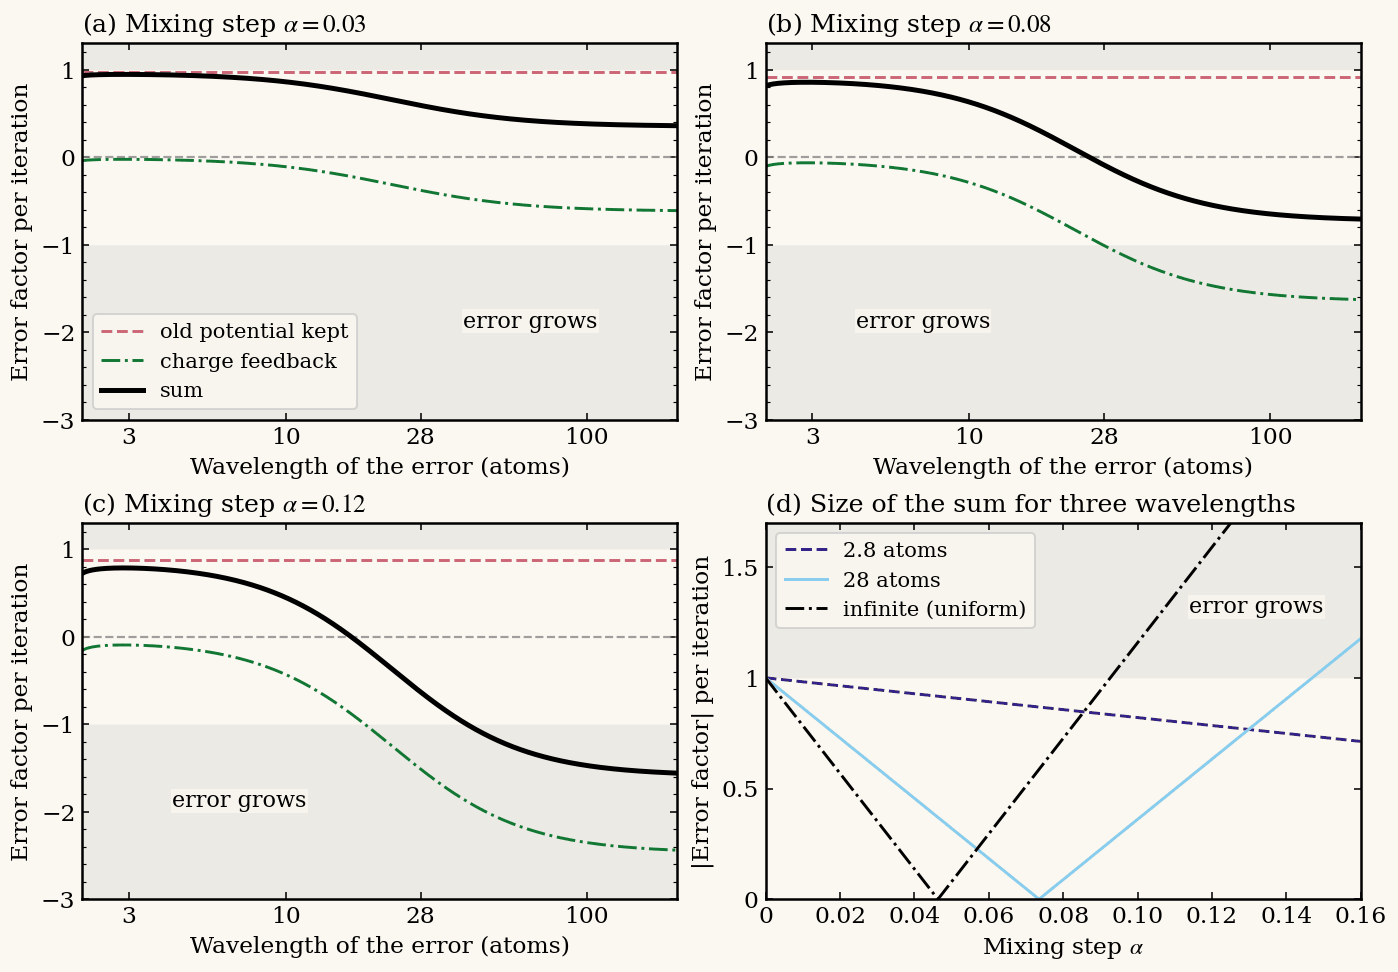

A self-consistent calculation passes a potential back and forth: the potential sets the electron density, and the density sets a new potential. To keep the cycle stable, only a fraction $\alpha$ of the new potential is mixed into the old one. How large should $\alpha$ be?

The figure answers this for a model metal wire with one orbital per atom, half filled and surrounded by a gate whose field decays along the wire over 1 nm. It treats small errors, for which each wavelength evolves independently. In every iteration an error is multiplied by the black curve in panels (a) to (c), the sum of what is kept and what the displaced charge feeds back.

The feedback is negative because electrons leave places where their energy is too high. It is strongest for long waves, since charge displaced over a long distance produces a large potential. Follow the black curve to the right in panel (c): below zero the error changes sign at each iteration, and below $-1$ it also grows. This is *charge sloshing*. Short waves have the opposite trouble: they are hardly corrected at all.

A good step balances the two. Suppose the wire is long and you want the fewest iterations. In panel (d), the slowest error sets the pace, so look for the lowest point of the upper envelope of the curves. It lies where the dark blue dashed line meets the rising black one, at a height of about 0.845. Read your $\alpha$ below that crossing. Reducing the error a thousandfold then takes

$$n=\frac{\ln 1000}{-\ln 0.845}\approx 41$$

iterations.

The two lines are not equally forgiving. A little to the right of the crossing, the black line enters the grey region; to the left, the dashed line rises only gently. At $\alpha=0.07$ the slowest factor is about 0.874, which costs some ten more iterations and buys a useful margin. For routine work, that is the better setting.

A short device permits a bolder choice. If the potential is fixed at two points 14 spacings apart, the longest error is half a wave of 28 atoms. The light blue line now replaces the black one, and its crossing with the dashed line gives a larger step and, at a height of about 0.77, some 26 iterations. Lengthen the wire without changing that step, and the calculation can diverge.

The gate matters too. It is what levels off the feedback at long wavelengths, at a depth proportional to the square of its decay length. Double that length to 2 nm, with all else equal, and the plateau of about $-0.62$ in panel (a) becomes about $-2.5$. Adding the 0.97 that is kept gives about $-1.5$: even $\alpha=0.03$ would then diverge in a long wire. Choose the step for the longest error that the system admits, and choose it again when the electrostatics change.